Dear colleague,

In the reaction scheme below, three of the four hydrogen atoms of each silane leave the surface by monohydride desorption, and the fourth leaves when two dihydride groups react. The growth rate is then R = k Ns θH/3, where a budget that sends all four through the monohydride gives k Ns θH/4. I derive this from the balance equations, then solve a model of four sites in which every hydrogen atom can be followed, and put in numbers for your pulsed SiH₄ dosing of Si(100) at 420 °C.

The scheme and its balance

Let the surface have a fixed number Ns of sites per area. A site is empty (written *) or holds SiH₃, SiH₂ or one monohydride hydrogen, with coverages θ₀, θ₃, θ₂ and θH that add up to 1. An SiH group counts as a silicon atom of the film carrying one monohydride hydrogen, so it belongs to θH, and its site is empty again once that hydrogen has gone. No silicon returns to the gas, and the temperature is constant. The four steps, with rates r₁ to r₄ in events per area and time, are

(i) SiH₄ + 2* → SiH₃ + H,
(ii) SiH₃ + * → SiH₂ + H,
(iii) 2 SiH₂ → 2 SiH + H₂,
(iv) 2 H → H₂ + 2*.

I leave r₁ and r₂ unspecified. For the other two I take

r₃ = k₂ Ns P₂,   r₄ = k Ns θH/2.   (1)

Here P₂ is the probability that two sites able to react with each other both hold SiH₂. If sites are occupied without correlation, P₂ = θ₂² and r₃ = k₂ Ns θ₂². Monohydride desorption is taken to be of first order, with k the loss rate per hydrogen atom: k Ns θH counts atoms, and half of it counts H₂ molecules. The growth rate R is the number of silicon atoms joining the film per area and time, which is 2r₃.

Counting what each step makes and consumes gives

Ns dθ₃/dt = r₁ − r₂,
Ns dθ₂/dt = r₂ − 2r₃,
Ns dθH/dt = r₁ + r₂ + 2r₃ − 2r₄.   (2)

At steady state the first two lines give r₁ = r₂ = 2r₃ = R. The third line then has three sources, each equal to R: the hydrogen split off on adsorption, the hydrogen split off from SiH₃, and the hydrogen that stays on SiH. Therefore 2r₄ = 3R, and with (1)

R = k Ns θH/3,   (3)

P₂ = R/(2k₂Ns).   (4)

For uncorrelated sites (4) becomes

θ₂ = √[R/(2k₂Ns)].   (5)

The fourth hydrogen leaves in step (iii), which releases 2r₃ = R atoms per area and time.

To see where a divisor of 4 comes from, open a second route for the dihydride, SiH₂ + * → SiH + H, which releases no gas and makes two monohydride hydrogens. If a fraction f of the SiH₂ takes step (iii) and the rest takes this route, the monohydride receives 2 + f + 2(1 − f) = 4 − f atoms per silane, so that

R = k Ns θH/(4 − f).   (6)

The divisor 4 belongs to f = 0 and the divisor 3 to f = 1. From here on f = 1.

Now let the supply be periodic with period τ, and let the coverages have become periodic too. Averaging (2) over a period, written ⟨ ⟩, removes the time derivatives, so (3) and (4) hold for ⟨R⟩, ⟨θH⟩ and ⟨P₂⟩. With Γ = ⟨R⟩τ/Ns, the growth per pulse in monolayers of Ns atoms,

Γ = kτ⟨θH⟩/3,   ⟨P₂⟩ = Γ/(2k₂τ).   (7)

Because θH cannot exceed 1, the growth per pulse cannot exceed kτ/3, whatever the dose.

The smallest model

Divide the surface into independent groups of N sites. Within a group every site can react with every other, nothing passes between groups, and each group starts empty. Let step (ii) follow step (i) at once, and admit a silane when three empty sites are available, so that adsorption is the single event

SiH₄ + 3* → SiH₂ + 2 H.

For uncorrelated sites I give it the rate a Ns θ₀³, where a is proportional to the silane flux. Within a group, each product of coverages is replaced by the probability that distinct sites, drawn at random from the group, have the required occupants.

A group with N < 3 adsorbs nothing. A group with N = 3 adsorbs one silane, desorbs one H₂, and is left with one SiH₂ and two empty sites; it can neither adsorb again nor carry out step (iii). The smallest group that can keep growing therefore has at least four sites, and four suffice, as the following cycle shows.

Let n₀, n₂ and nH be the numbers of empty, dihydride and monohydride sites in a group of four. The event rates per group are

adsorption: 4a n₀(n₀ − 1)(n₀ − 2)/(4·3·2),
dihydride reaction: 4k₂ n₂(n₂ − 1)/(4·3),
monohydride desorption: k nH/2.

Adsorption thus runs at 4a with four empty sites and at a with three. The dihydride reaction runs at κ = 2k₂/3 when n₂ = 2. Seven states (n₂, nH) can be reached:

A = (0, 0) goes to B at rate 4a.
B = (1, 2) goes to C at rate k.
C = (1, 0) goes to D at rate a.
D = (2, 2) goes to E at rate k, or to F at rate κ.
E = (2, 0) goes to G at rate κ.
F = (0, 4) goes to G at rate 2k.
G = (0, 2) goes to A at rate k.

Every return to A follows either A B C D E G A or A B C D F G A. Each of these paths contains two adsorptions, one dihydride reaction and three monohydride desorptions. Of the eight hydrogen atoms brought by two silanes, six leave from the monohydride and two from the dihydride. The count of three per silane holds in each single cycle, whatever the waiting times.

Steady supply

Let J be the number of cycles a group completes per unit time. At steady state the probability of a state is the current through it divided by its total exit rate. The current is J through A, B, C, D and G, while it is Jk/(k + κ) through E and Jκ/(k + κ) through F. Hence

pA = J/(4a),   pB = pG = J/k,   pC = J/a,
pD = J/(k + κ),
pE = Jk/[κ(k + κ)],
pF = Jκ/[2k(k + κ)].   (8)

Note that pD + pE = J/κ. The probabilities add up to 1, which fixes the cycle time:

1/J = 5/(4a) + 2/k + 1/κ + κ/[2k(k + κ)].   (9)

A cycle adds two silicon atoms to four sites, so R = NsJ/2. The monohydride coverage is the mean of nH/4,

θH = (pB + pD + pG)/2 + pF
= J/k + [J/(2k)] (k + κ)/(k + κ) = 3J/(2k).   (10)

The branching at D has dropped out, and k Ns θH/3 = NsJ/2 = R. This is (3), for all positive a, k and k₂.

Two distinct sites drawn from a group in D or E both hold SiH₂ with probability 1/6, and in the other states with probability zero. Thus P₂ = J/(6κ) = J/(4k₂), which equals R/(2k₂Ns) and reproduces (4). The dihydride coverage itself is the mean of n₂/4,

θ₂ = (pB + pC)/4 + (pD + pE)/2
= (J/4)(1/k + 1/a + 2/κ).   (11)

This is not the square root (5). The terms 1/k and 1/a are the times that a lone SiH₂ spends waiting, first for room and then for a partner, and a faster step (iii) does not shorten them. As k₂ → ∞, (9) and (11) give θ₂ → (a + k)/[5(k + 2a)], whereas the right side of (5) tends to zero. The model therefore separates the two parts of the general statement: the divisor 3 follows from the stoichiometry, and the square root needs the further premise P₂ = θ₂².

For comparison, the uncorrelated surface with the same rate constants has R = a Ns θ₀³. Inserting (3) and (5) into θ₀ + θH + θ₂ = 1 gives

θ₀ + 3aθ₀³/k + √[aθ₀³/(2k₂)] = 1.   (12)

The left side rises monotonically from 0 at θ₀ = 0 to more than 1 at θ₀ = 1, so there is a single root between them.

Pulsed supply

Take pulses a time τ apart, in the limit where they are so short that steps (iii) and (iv) do not act during them. Let d be the integral of a over one pulse. A pulse takes A to B with probability 1 − exp(−4d), takes C to D with probability 1 − exp(−d), and leaves the other states unchanged. Between pulses a = 0. I assume κ ≠ k and abbreviate a geometric sum over m = 0, 1, 2, … as

L(u) = Σ exp(−umτ) = 1/[1 − exp(−uτ)].

The mean number of periods in a cycle has two parts. The first runs from the pulse that makes B to the pulse that makes D. The group is still in B after m periods with probability exp(−kmτ), and the sum of these probabilities, L(k), is the mean number of periods until a pulse finds it in C. Pulses that find it there and fail to fill it add 1/[exp(d) − 1] periods on average. So

M₁ = L(k) + 1/[exp(d) − 1].   (13)

The second part runs from the pulse that makes D to the next pulse that makes B. Since the rate 2k out of F is the sum of two rates k, the emptying of D consists of two independent processes. The hydrogen pair already present desorbs at rate k. The dihydride pair reacts at rate κ, and the hydrogen pair it leaves behind then desorbs at rate k. This two-step sequence is unfinished at time t with probability

w(t) = [κ exp(−kt) − k exp(−κt)]/(κ − k).

The group has not yet reached A with probability exp(−kt) + w(t) − exp(−kt)w(t). Summing this over t = mτ and adding the pulses that fail to fill A gives

M₂ = L(k) + [κL(k) − kL(κ) − κL(2k) + kL(k + κ)]/(κ − k) + 1/[exp(4d) − 1].   (14)

By the renewal theorem a group completes one cycle per M = M₁ + M₂ pulses in the long run. With two silicon atoms per four sites and cycle,

Γ = 1/(2M).   (15)

If τ → 0 at fixed a = d/τ, then τL(u) → 1/u and Mτ tends to the cycle time (9), so the steady solution is recovered.

The coverages within a period follow from two linear equations. Let q = pD + pE = 6P₂, and measure t from the end of a pulse. Between pulses

dq/dt = −κq,   dθH/dt = −kθH + κq/2,

where the last term stands for two new monohydride hydrogens on four sites. A pulse raises q by 1/M = 2Γ, because D is entered once per cycle. It raises θH by 2Γ, because each adsorbed silane gives two hydrogens at once. The periodic solution with these jumps is

q(t) = 2Γ L(κ) exp(−κt),

θH(t) = Γ { 2L(k) exp(−kt) + [κ/(κ − k)] [L(k) exp(−kt) − L(κ) exp(−κt)] }.   (16)

The integral of L(u) exp(−ut) over a period is 1/u. The integral of θH is therefore

τ⟨θH⟩ = Γ { 2/k + [κ/(κ − k)] (1/k − 1/κ) } = Γ(2/k + 1/k) = 3Γ/k.   (17)

Two of the three hydrogens arrive with the pulse, the third arrives later through step (iii), and each stays for a mean time 1/k. In the same way ⟨P₂⟩ = Γ/(3κτ) = Γ/(2k₂τ). Both relations (7) are reproduced.

In each cycle a group holds one SiH₂ for a mean time M₁τ and two for a mean time 1/κ, so

⟨θ₂⟩ = (M₁τ + 2/κ)/(4Mτ).   (18)

Numbers

For the model surface at 420 °C I assume k = 0.002 s⁻¹, k₂ = 0.3 s⁻¹ and Ns = 7 × 10¹⁴ cm⁻², with an assumed dose d = 1 per pulse. The temperature enters through these assumed constants, and the results are those of the model, not measured properties of Si(100). Take a period τ = 300 s, and for the steady cases the same mean supply, a = d/τ = 0.00333 s⁻¹.

Then κ = 0.200 s⁻¹, and the steady cycle time (9) is 1628 s. Under pulses M₁ = 2.80 and M₂ = 3.03, so Γ = 0.0858 monolayer per pulse and ⟨R⟩ = 2.00 × 10¹¹ cm⁻² s⁻¹. The ceiling kτ/3 is 0.200 monolayer per pulse, against 0.150 for a budget of four. The three solutions compare as follows, with period averages in the last column.

Quantity | Uncorrelated, steady | Four sites, steady | Four sites, pulsed
R/Ns in s⁻¹ | 3.39 × 10⁻⁴ | 3.07 × 10⁻⁴ | 2.86 × 10⁻⁴
θH | 0.509 | 0.461 | 0.429
kθH/3 in s⁻¹ | 3.39 × 10⁻⁴ | 3.07 × 10⁻⁴ | 2.86 × 10⁻⁴
kθH/4 in s⁻¹ | 2.55 × 10⁻⁴ | 2.30 × 10⁻⁴ | 2.15 × 10⁻⁴
θ₂ | 0.0238 | 0.124 | 0.121
√[R/(2k₂Ns)] | 0.0238 | 0.0226 | 0.0218

The growth rates differ among the columns, and in each column kθH/3 returns the rate while kθH/4 returns three quarters of it. If you extracted k from R and θH with the divisor 4, you would obtain 4/3 of the model's value. In the steady four-site model θ₂ is 5.50 times the square root, and 98.8 percent of its SiH₂ sits in the states B and C, which have no partner to offer.

What a reading within the period gives

Suppose you take θH at one instant and use it in place of its average. The apparent number of hydrogens per silane is then ν(t) = kτθH(t)/Γ, which by (16) is independent of the dose. It is 3.40 directly after the pulse, 3.83 at t = 20 s and 2.20 directly before the next pulse. The reading at 20 s lies nearer to 4 than to 3, although the model has f = 1. The jump at the pulse is 2kτ, and the period average of ν is 3 by (17). A single reading of θH thus cannot in general replace the period average in (7).

The maximum of ν(t), just below 4, comes 14 s after the pulse, because step (iii) is still delivering the third hydrogen while the two that arrived with the pulse are already desorbing. The plot shows ν(t) from (16) over one period, together with the part due to those two, for k = 0.002 s⁻¹, k₂ = 0.3 s⁻¹ and τ = 300 s. Between pulses ν passes through its average of 3 only once, near t = 144 s, so an earlier reading gives too many hydrogens per silane and a later one too few.

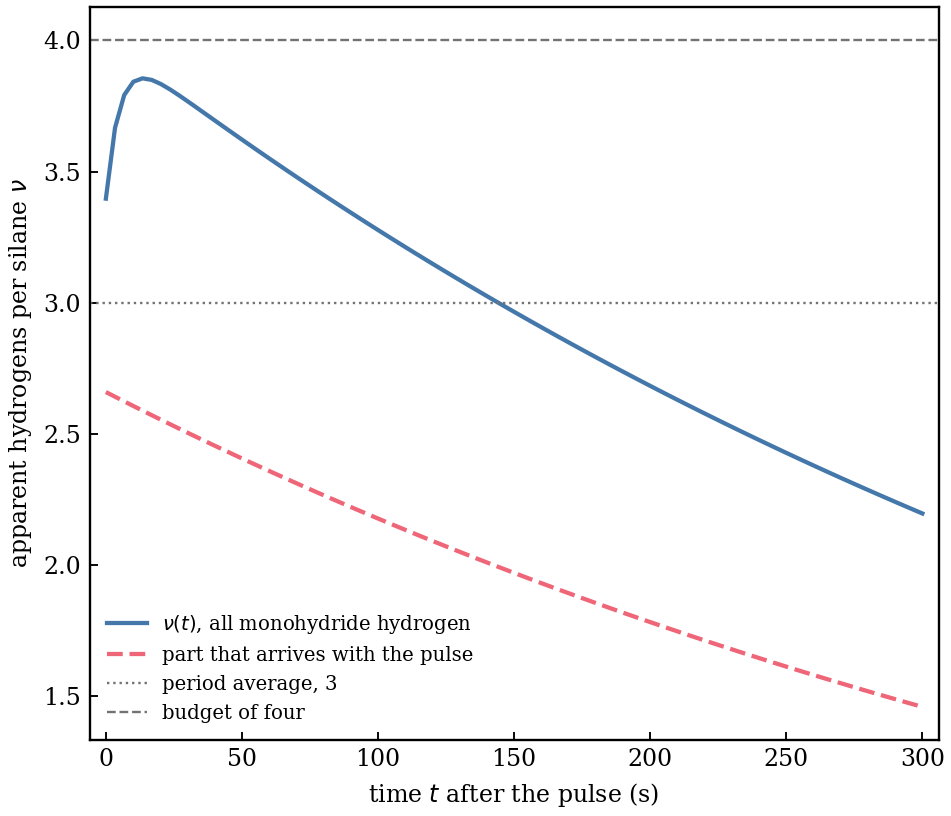

The released H₂ carries the same budget. Its flux is Φ = r₃ + r₄ = Ns(κq/4 + kθH/2), and (16) turns this into

Φ = (NsΓ/2) { [(3κ − 2k)/(κ − k)] kL(k) exp(−kt) + [(κ − 2k)/(κ − k)] κL(κ) exp(−κt) }.   (19)

Each factor uL(u) exp(−ut) integrates to 1 over a period, and the two weights in square brackets add up to 4. The total is 2NsΓ, two molecules per silane. For κ > 2k both weights are positive, and the area under the slow exponential is (3κ − 2k)/(κ − 2k) times the area under the fast one. This ratio is 3.04 here and tends to 3 as k/κ → 0. It contains neither Ns nor the dose, so within the model you can obtain it from an H₂ signal of unknown absolute scale.

Pulsing also changes the meaning of the square root on an uncorrelated surface. Keep the short pulses and the immediate step (ii). Each pulse then raises θ₂ by Γ, from θ₋ to θ₊. Between pulses dθ₂/dt = −2k₂θ₂², so 1/θ₂ rises linearly in time and 1/θ₋ − 1/θ₊ = 2k₂τ. Together with θ₊ − θ₋ = Γ this gives

θ₊θ₋ = Γ/(2k₂τ) = ⟨R⟩/(2k₂Ns),

θ₊ = Γ/2 + √[Γ²/4 + Γ/(2k₂τ)],

⟨θ₂⟩ = ln(θ₊/θ₋)/(2k₂τ).   (20)

The square root in (5), formed with ⟨R⟩, is now the geometric mean of the coverages before and after a pulse, and by (7) it is also the root mean square of θ₂ over the period. For the same growth per pulse as above, θ₊ = 0.0910 and θ₋ = 0.00524. The square root is 0.0218, and the time average is smaller, 0.0159.

The relation R = k Ns θH/3 thus rests on steps (i) to (iv) being the complete scheme and on first-order monohydride desorption with k counted per atom. Under those premises it holds at steady state, and for period averages under isothermal pulses, for any adsorption law and with or without correlations between sites. The relation θ₂ = √[R/(2k₂Ns)] requires uncorrelated dihydride groups in addition, and under pulses it gives the root mean square coverage.